# Spots or stripes on a reacting wafer surface: stability from amplitude equations

A precursor adsorbs, reacts and diffuses on a flat wafer surface. Suppose that the uniform coverage $\theta_0$ becomes unstable to a periodic modulation when the precursor flux passes a threshold. The modulation can form a hexagonal array of spots or a set of parallel stripes. Three coupled amplitude equations decide which of the two is stable. The adlayer treated here is a model system.

## 1. Premises and conventions

**Field.** Three wave vectors of equal length, a third of a turn apart, satisfy $\mathbf k_1+\mathbf k_2+\mathbf k_3=0$. To first order in the complex amplitudes $A_j(t)$, the coverage is

$$\theta(\mathbf r,t)=\theta_0+\sum_{j=1}^{3}\left(A_j e^{i\mathbf k_j\cdot\mathbf r}+A_j^* e^{-i\mathbf k_j\cdot\mathbf r}\right).$$

The amplitudes are dimensionless and do not depend on position. All other modes are assumed to follow them instantaneously. The rates $dA_j/dt$ are then functions of the amplitudes, and they are expanded to third order.

**Symmetry.** The surface is assumed homogeneous and isotropic, with reflection symmetry. These symmetries fix the form of the equations:

- A shift of the pattern multiplies $A_j$ by $e^{i\alpha_j}$ with $\alpha_1+\alpha_2+\alpha_3=0$. Each term in $dA_1/dt$ must acquire the factor $e^{i\alpha_1}$. Up to third order, the terms that do so are $A_1$, $A_2^*A_3^*$, and $|A_j|^2A_1$ for $j=1,2,3$.
- A half turn replaces every $A_j$ by $A_j^*$, so the coefficients are real.
- Reflection about the direction of $\mathbf k_1$ exchanges $A_2$ and $A_3$, so $|A_2|^2A_1$ and $|A_3|^2A_1$ share one coefficient.
- Rotation by a third of a turn permutes the amplitudes cyclically, so all three equations have the same coefficients.

Hence

$$\frac{dA_1}{dt}=\mu A_1+vA_2^*A_3^*-g|A_1|^2A_1-h\left(|A_2|^2+|A_3|^2\right)A_1, \tag{1}$$

and the other two equations follow by cyclic permutation. The coefficients $\mu,v,g,h$ are rates.

**Signs.** Take $h>g>0$ and $v>0$. The choice $v>0$ covers every nonzero $v$, because replacing all $A_j$ by $-A_j$ reverses the sign of $v$ in (1).

**Stability.** A steady state is called stable if every small disturbance of the three amplitudes decays, apart from disturbances that merely shift the pattern. The latter have eigenvalue zero because a shifted pattern is again a steady state.

For the uniform state, $A_j=0$, linearisation gives $dA_j/dt=\mu A_j$. It is stable for $\mu<0$ and unstable for $\mu>0$.

## 2. The hexagonal state

Set $A_j=\rho e^{i\phi_j}$ with $\rho>0$, and let $\Phi=\phi_1+\phi_2+\phi_3$. Dividing the steady form of (1) by $A_1$ gives

$$0=\mu+v\rho e^{-i\Phi}-(g+2h)\rho^2 .$$

The imaginary part requires $\sin\Phi=0$, so $\Phi$ is $0$ or $\pi$, up to full turns. A shift of the pattern redistributes the phases freely at fixed $\Phi$. We can therefore make all phases $0$ in the first case and all phases $\pi$ in the second. Both cases are covered by $A_1=A_2=A_3=R$, with $R$ real, nonzero and of either sign:

$$\mu=(g+2h)R^2-vR. \tag{2}$$

Completing the square,

$$\mu=(g+2h)\left[R-\frac{v}{2(g+2h)}\right]^2-\frac{v^2}{4(g+2h)} .$$

Hexagons therefore exist for

$$\mu\ge\mu_{\rm c}=-\frac{v^2}{4(g+2h)}. \tag{3}$$

**Why these are spots.** Let $a$ and $b$ be the phases $\mathbf k_1\cdot\mathbf r$ and $\mathbf k_2\cdot\mathbf r$. The third phase is $-(a+b)$, so $\theta-\theta_0=2R\,C$ with $C=\cos a+\cos b+\cos(a+b)$. With $p=(a+b)/2$ and $q=(a-b)/2$,

$$C=2\left(\cos p+\tfrac12\cos q\right)^2-\tfrac12\cos^2q-1\ \ge\ -\tfrac32 .$$

The lower bound is reached at $q=0$, $\cos p=-1/2$. The maximum, $C=3$, occurs at $a=b=0$. For $R>0$ the coverage thus peaks at $\theta_0+6R$ and falls to $\theta_0-3R$.

## 3. Stability of the hexagons

Write $A_j=R+x_j+iy_j$ with small real $x_j,y_j$. To first order, $|A_j|^2=R^2+2Rx_j$, so the $x_j$ and $y_j$ separate.

**Disturbances of size.** The real part of (1) gives

$$\dot x_1=\left[\mu-(3g+2h)R^2\right]x_1+(vR-2hR^2)(x_2+x_3).$$

Eliminating $\mu$ with (2), the diagonal and off-diagonal coefficients are

$$d=-vR-2gR^2,\qquad o=vR-2hR^2 .$$

By cyclic symmetry, the matrix has $d$ in every diagonal place and $o$ elsewhere. The vector $(1,1,1)$ has eigenvalue $d+2o$. Every vector whose components sum to zero has eigenvalue $d-o$, which is therefore double:

$$\lambda_{\rm u}=vR-2(g+2h)R^2,\qquad \lambda_{\rm d}=-2vR+2(h-g)R^2. \tag{4}$$

The first eigenvalue changes all amplitudes equally. The second makes them unequal.

**Disturbances of phase.** The imaginary part of (1) gives

$$\dot y_1=\left[\mu-(g+2h)R^2\right]y_1-vR(y_2+y_3)=-vR(y_1+y_2+y_3),$$

where (2) was used in the last step. The same right-hand side holds for $y_2$ and $y_3$. The eigenvalues are

$$\lambda_\Phi=-3vR,\qquad 0,\qquad 0. \tag{5}$$

The two zeros belong to $y_1+y_2+y_3=0$, which describes shifts of the pattern in the plane.

**Combining the conditions.** The phase eigenvalue requires $R>0$. For such $R$, $\lambda_{\rm u}<0$ requires $R>v/[2(g+2h)]$, and $\lambda_{\rm d}<0$ requires $R<v/(h-g)$. Hence

$$\frac{v}{2(g+2h)}<R<\frac{v}{h-g}. \tag{6}$$

This interval is not empty, because $h-g<2(g+2h)$. Within it, $d\mu/dR=2(g+2h)R-v>0$, so $\mu$ rises steadily with $R$. The lower end gives $\mu_{\rm c}$. The upper end, inserted in (2), gives

$$\mu_{\rm H}=\frac{(g+2h)v^2}{(h-g)^2}-\frac{v^2}{h-g}=\frac{v^2(2g+h)}{(h-g)^2}. \tag{7}$$

Stable hexagons thus exist for $\mu_{\rm c}<\mu<\mu_{\rm H}$, on the larger root of (2):

$$R=\frac{v+\sqrt{v^2+4\mu(g+2h)}}{2(g+2h)}. \tag{8}$$

## 4. Stability of the stripes

For stripes, shift the pattern so that $A_1=S>0$, with $A_2=A_3=0$. Equation (1) gives

$$S=\sqrt{\mu/g},\qquad \mu>0. \tag{9}$$

The coverage is $\theta_0+2S\cos(\mathbf k_1\cdot\mathbf r)$.

Disturb $A_1$ first. Its real part obeys $\dot x_1=(\mu-3gS^2)x_1=-2\mu x_1$ and decays. Its imaginary part has eigenvalue zero and shifts the stripes.

Now let $A_2$ and $A_3$ be small. To first order,

$$\dot A_2=(\mu-hS^2)A_2+vSA_3^*,\qquad \dot A_3=(\mu-hS^2)A_3+vSA_2^* .$$

Since $\mu=gS^2$, the first coefficient is $-(h-g)S^2$. The real parts are coupled by $+vS$ and the imaginary parts by $-vS$. Each pair has the eigenvalues

$$\lambda_\pm=-(h-g)S^2\pm vS. \tag{10}$$

Both are negative when $S>v/(h-g)$. By (9), stripes are stable for

$$\mu>\mu_{\rm S}=\frac{gv^2}{(h-g)^2}. \tag{11}$$

## 5. Reading the result

The same amplitude, $v/(h-g)$, sets both limits: hexagons must stay below it and stripes above it. Subtracting (11) from (7) gives

$$\mu_{\rm H}-\mu_{\rm S}=\frac{(g+h)v^2}{(h-g)^2}>0,$$

so the two stability ranges overlap.

| Range of $\mu$ | Stable among uniform, hexagonal and stripe states |
|---|---|
| $\mu<\mu_{\rm c}$ | uniform |
| $\mu_{\rm c}<\mu<0$ | uniform and hexagons |
| $0<\mu<\mu_{\rm S}$ | hexagons |
| $\mu_{\rm S}<\mu<\mu_{\rm H}$ | hexagons and stripes |
| $\mu>\mu_{\rm H}$ | stripes |

In the overlap ranges, the initial state matters: each stable pattern survives small disturbances.

## 6. Numerical illustration: a precursor adlayer

Let $\varepsilon=(F-F_{\rm c})/F_{\rm c}$ be the relative excess of the precursor flux $F$ over its threshold $F_{\rm c}$. The model takes $\mu=\kappa\varepsilon$ with an assumed rate $\kappa=$ 0.2 s⁻¹. The other assumed parameters are $v=$ 0.1 s⁻¹, $g=$ 2 s⁻¹, $h=$ 4 s⁻¹ and $\theta_0=$ 0.5.

Dividing (3), (11) and (7) by $\kappa$ gives the flux limits:

| Limit | $\mu$ in s⁻¹ | $\varepsilon$ in percent |
|---|---|---|
| hexagons appear | −2.50 × 10⁻⁴ | −0.125 |
| stripes become stable | 0.00500 | 2.50 |
| hexagons lose stability | 0.0200 | 10.0 |

Now set the flux 6 percent above threshold, so that $\mu=$ 0.0120 s⁻¹. This lies between $\mu_{\rm S}$ and $\mu_{\rm H}$, and both patterns are stable. Equations (8) and (9) give $R=$ 0.0400 and $S=$ 0.0775. The limiting amplitude $v/(h-g)=$ 0.0500 lies between them, as required.

At which fluxes above threshold can the surface hold spots, stripes or either? The plot shows the amplitudes $R$ from (8) and $S$ from (9) against $\varepsilon$, with $\kappa=$ 0.2 s⁻¹, $v=$ 0.1 s⁻¹, $g=$ 2 s⁻¹ and $h=$ 4 s⁻¹ held fixed. Hexagons are stable where $R$ lies below the horizontal line and stripes where $S$ lies above it, so both are stable between the two vertical lines, from 2.50 to 10.0 percent.

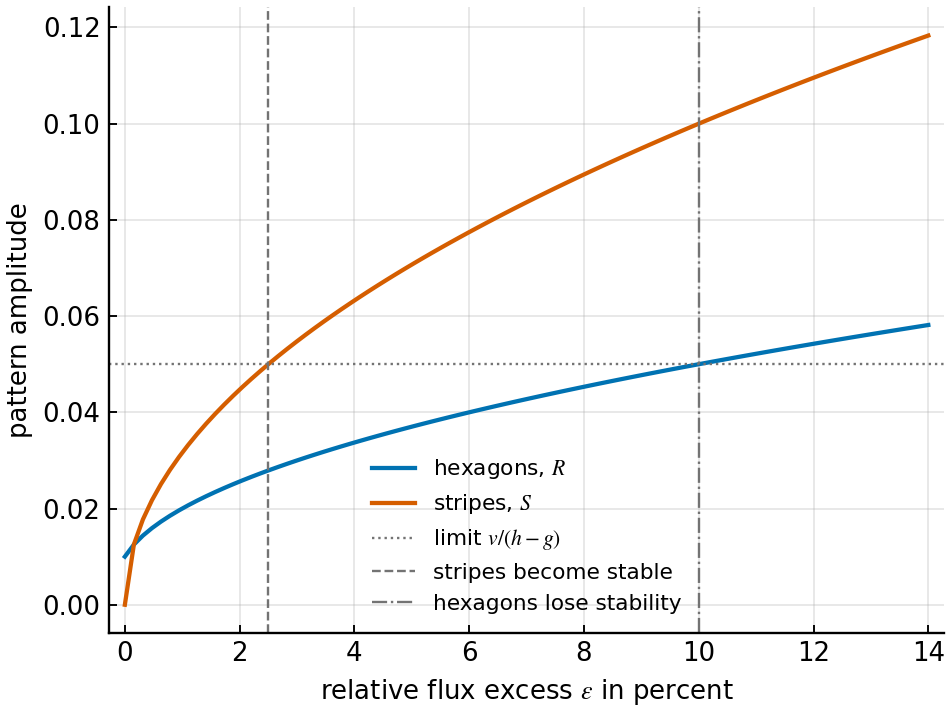

| Pattern | Lowest coverage | Highest coverage | Slowest decay eigenvalue in s⁻¹ |
|---|---|---|---|
| hexagons | 0.380 | 0.740 | −0.00160 |
| stripes | 0.345 | 0.655 | −0.00425 |

The last column leaves out the zero eigenvalues of pattern shifts. Its entries are $\lambda_{\rm d}$ for hexagons and $\lambda_+$ for stripes. At this one flux, the model surface can therefore hold either spots or stripes, depending on its initial state.